# Two bottom fluxes, one mask neck

**Lecturer:** A cold-etched round hole in a dielectric has diameter $D$ and depth $L$. The hard mask above it has closed in to a thin neck of diameter $d_n<D$. We want the aspect ratio $A=L/D$ and the neck ratio $q=d_n/D$. The data are two values of the neutral flux averaged over the bottom, divided by the flux that the plasma sends onto an open surface:

| Mask opening | Relative bottom flux |
|---|---|
| with neck, $F_n$ | 0.014549 |
| widened to $D$, $F_o$ | 0.014599 |

The depth is the same in both. The values are made for this exercise and rounded to six decimals. Each carries an independent standard error $u=$ 10⁻⁶, rounding included.

**Student:** The wafer is cold and the plasma gas isn't. Where is the temperature?

**Lecturer:** It drops out under our premises. Molecules fly freely between surfaces, and the sidewalls and the mask are inert: whatever strikes them leaves again, with a cosine distribution of directions. The bottom absorbs all that arrives. A straight path doesn't depend on speed, so cooling at a wall leaves the steady number fluxes unchanged.

**Student:** Then how does flux get down the hole? The molecules don't push one another.

**Lecturer:** Through a gradient in wall flux. Let $G(z)$ be the number of molecules leaving the sidewall per area and time at depth $z$. Of the molecules leaving a disc of diameter $D$ with a cosine distribution, the fraction that crosses an equal coaxial disc at distance $hD$ without touching the wall is

$$S(h)=\frac{1}{\left(\sqrt{1+h^2}+h\right)^2},\qquad \int_0^\infty S\,dh=\frac{2}{3} .$$

By reciprocity, a share $-dS$ of the view upward from a cross-section falls on the wall between $h$ and $h+dh$. For a linear $G$ in a long tube, the downward and upward fluxes, averaged over the cross-section, are therefore

$$J_\pm=\int_0^\infty G(z\mp hD)\left(-\frac{dS}{dh}\right)dh=G\mp\frac{2}{3}\,D\,\frac{dG}{dz}.$$

The net downward flux is $J=J_+-J_-=-\frac{4}{3}\,D\,\frac{dG}{dz}$, and $J_\pm=G\pm J/2$.

**Student:** You used a long tube on both sides. The hole has ends.

**Lecturer:** So we add a premise: the model keeps these relations up to both ends. Without the neck, $J_+=\Gamma_0$ at the top, where $\Gamma_0$ is the plasma flux, and $J_-=0$ at the bottom. Hence $G(0)=\Gamma_0-J/2$ and $G(L)=J/2$. Since $J$ is the same at every depth,

$$J=\frac{4}{3}\,\frac{G(0)-G(L)}{A}=\frac{4}{3}\,\frac{\Gamma_0-J}{A}
\quad\Rightarrow\quad F_o=\frac{J}{\Gamma_0}=\frac{1}{1+\frac{3}{4}\,A}.$$

**Student:** Now put the neck on. Its area is smaller by $q^2$, so I multiply $F_o$ by $q^2$.

**Lecturer:** That discards the molecules that come back up, hit the underside of the mask and get another try. Take the neck as having no thickness, and let each try start evenly over the cross-section with a cosine distribution. A try succeeds with probability $F_o$. A molecule that returns to the top meets the mask with probability $1-q^2$. Summing over tries,

$$F_n=q^2F_o\sum_{k=0}^{\infty}\left[(1-q^2)(1-F_o)\right]^k
=\frac{q^2F_o}{q^2+F_o-q^2F_o}.$$

Take the reciprocal:

$$\frac1{F_n}=\frac1{F_o}+\frac1{q^2}-1=\left(\frac{D}{d_n}\right)^2+\frac{3}{4}\,\frac{L}{D}.$$

Call $1/F$ the flow resistance. The neck adds $\rho=1/q^2-1$ to it, whatever the depth.

Compared with your area factor $q^2$, the sum over tries leaves far more of the flux when the neck is half closed. The plot shows both as $F_n/F_o$ against $q$, with $F_o$ held at 0.014599. At $q=1/2$ the area factor alone would leave a quarter of the open-mask flux, while the repeated tries bring the fraction to 0.96.

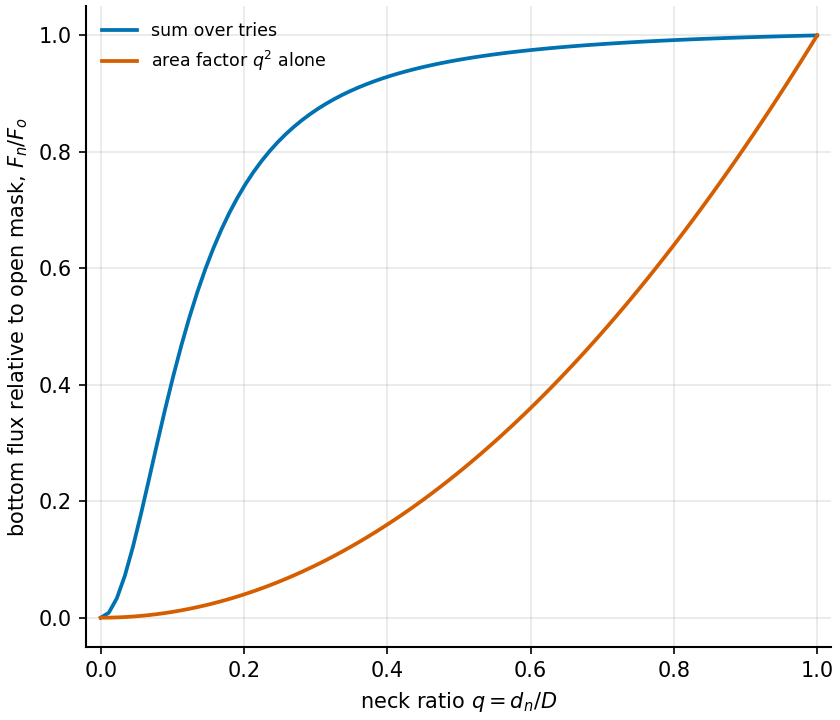

**Student:** Then I can solve for both unknowns.

**Lecturer:** Yes, one after the other:

$$A=\frac{4}{3}\left(\frac1{F_o}-1\right),\qquad
\rho=\frac1{F_n}-\frac1{F_o},\qquad q=\frac1{\sqrt{1+\rho}}.$$

The resistances are 68.733 with the neck and 68.498 without it. They give $A=$ 90.00, $\rho=$ 0.2354 and $q=$ 0.8997.

**Student:** You subtract two nearly equal numbers. Why should I believe the difference?

**Lecturer:** Let the errors decide. A small change $\delta F$ changes $1/F$ by $-\delta F/F^2$, so

$$\delta\rho=-\frac{\delta F_n}{F_n^2}+\frac{\delta F_o}{F_o^2},\qquad
\delta q=-\frac{q^3}{2}\,\delta\rho,\qquad
\delta A=-\frac{4}{3}\,\frac{\delta F_o}{F_o^2}.$$

For independent errors the squares add:

$$u_\rho=u\sqrt{\frac1{F_n^4}+\frac1{F_o^4}},\qquad
u_q=\frac{q^3}{2}u_\rho,\qquad u_A=\frac{4}{3}\,\frac{u}{F_o^2}.$$

The numbers are $u_\rho=$ 0.0067, $u_q=$ 0.0024 and $u_A=$ 0.0063. The added resistance lies 35 standard errors above zero, so the data do show a neck.

Your suspicion has a number too. A relative error in $F_n$ alone reappears in $\rho$ multiplied by $1/(F_n\rho)=$ 292.

**Student:** Then drop the second flux. I can measure $A$ on a cross-section and get $1/q^2=1/F_n-\frac{3}{4}\,A$ from the necked hole.

**Lecturer:** Try it with an assumed error of 1 percent in $A$. It shifts $1/q^2$ by $\frac{3}{4}\,A$ times that fraction, which is 0.67. This exceeds the whole added resistance $\rho$, so the neck would be lost. The pair of fluxes removes the depth term by subtraction. It also removes the tube law: the sum over tries gives $\rho=1/F_n-1/F_o$ for any success probability $F_o$. The value of $A$ does rest on the tube law.

**Student:** Both values are divided by the same plasma flux. If that is wrong, both are wrong together, and your independent errors are fiction.

**Lecturer:** That error needs its own line. Suppose both values are too high by a common factor $1+\varepsilon$. The true resistances are then $1+\varepsilon$ times those we used, and so is the true $\rho$. Our $A$ is too low by

$$\frac{4}{3}\,\frac{\varepsilon}{F_o},$$

and, to first order in $\varepsilon$, our $q$ is too high by

$$\frac{q^3}{2}\,\varepsilon\rho=\frac{\varepsilon}{2}\,q(1-q^2).$$

For an assumed $\varepsilon$ of 1 percent, these are 0.91 in $A$ and 8.6 × 10⁻⁴ in $q$. The first is larger than $u_A$, the second smaller than $u_q$. A wrong plasma flux therefore harms the aspect ratio more than the neck ratio, measured against their independent errors.

**Student:** And with independent errors alone, may I treat $A$ and $q$ as independent results?

**Lecturer:** No, because $F_o$ enters both. If $F_o$ is read too high, $A$ comes out too low, $\rho$ too high and $q$ too low. From the expressions for $\delta A$ and $\delta q$, the correlation coefficient is

$$\frac{F_o^{-2}}{\sqrt{F_n^{-4}+F_o^{-4}}},$$

here 0.70.

**Student:** So the answer is a hole of aspect ratio 90.00 ± 0.01, with a neck open to 90.0 ± 0.2 percent of its diameter.

**Lecturer:** Yes, with one standard error each, for independent reading errors and within the model's premises. A common scale error is added through the two shifts above.